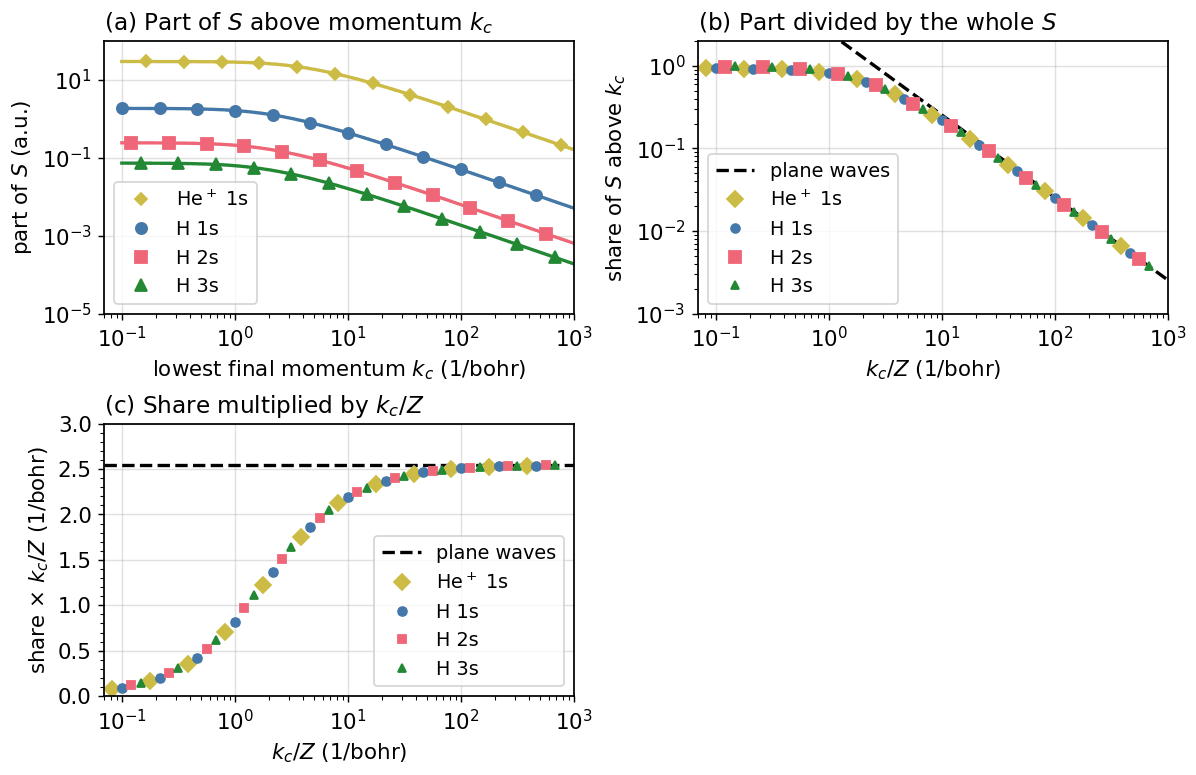

**Need.** You have written a program for the momentum matrix elements of a one-electron ion, and you want to test it on the 2s state of He⁺. The test quantity is

$$S=\sum_n |\langle n|\mathbf p|a\rangle|^2\,(E_n-E_a),$$

the sum over all final states $n$ that sets the size of the nonrelativistic Lamb shift of state $a$. For a point nucleus of charge $Z$, the exact total for an $n$s state is $2Z^4/n^3$, here 4 a.u. Your program must stop at some final momentum $k_c$, and the stop may cost at most 1% of $S$. The available settings are $k_c=24$, 52 and 112 bohr⁻¹.

**Which points to use.** He⁺ 2s isn't drawn, but in a Coulomb field all lengths shrink as $1/Z$. Its share of $S$ above $k_c$ is therefore that of H 2s at the same $k_c/Z$. Use the red squares, with the settings at $k_c/Z=12$, 26 and 56.

**Plain truncation.** In panel (c), let $D$ be the height of the dashed line. Far to the right, the missing share is $D/(k_c/Z)$. Setting this to 0.01 gives $k_c/Z\approx250$, or $k_c\approx500$ bohr⁻¹ for He⁺. None of the settings comes near that.

**Truncation plus a tail.** The dashed line treats the fast outgoing electron as a plane wave, which makes the tail a one-line formula. Add $S\,D\,Z/k_c$, with the exact $S$, to the computed sum. What remains wrong is only the vertical gap between the dashed line and the red square, divided by $k_c/Z$:

$$\text{remaining error}=\frac{D-\text{height of square}}{k_c/Z}.$$

This error isn't plotted, but panel (c) gives it for each setting. Read the gaps at the three squares. From 12 to 26 the gap roughly halves while the divisor doubles, so the error falls about as $1/k_c^2$, whereas plain truncation improves only as $1/k_c$.

| $k_c$ (bohr⁻¹) | remaining error | within 1%? |
|---|---|---|
| 24 | about 2.5% | no |
| 52 | about 0.6% | yes |
| 112 | about 0.1% | yes |

**Choice.** Take $k_c=52$ bohr⁻¹ and add the plane-wave tail. The margin is about 0.4% of $S$, and misreading the gap by 0.03 shifts the error by only 0.1%. Since the squares lie below the line, the added tail is slightly too large: a correct program should return about 4.02 a.u., not 4.00.

**What the tail saves.** The highest electron energy, $k_c^2/2$, is about 1350 hartree, or 37 keV. Plain truncation would need about 3.4 MeV, well above the electron's rest energy of 0.511 MeV. There the sum is still a valid test of a Schrödinger program, but it no longer describes a real electron.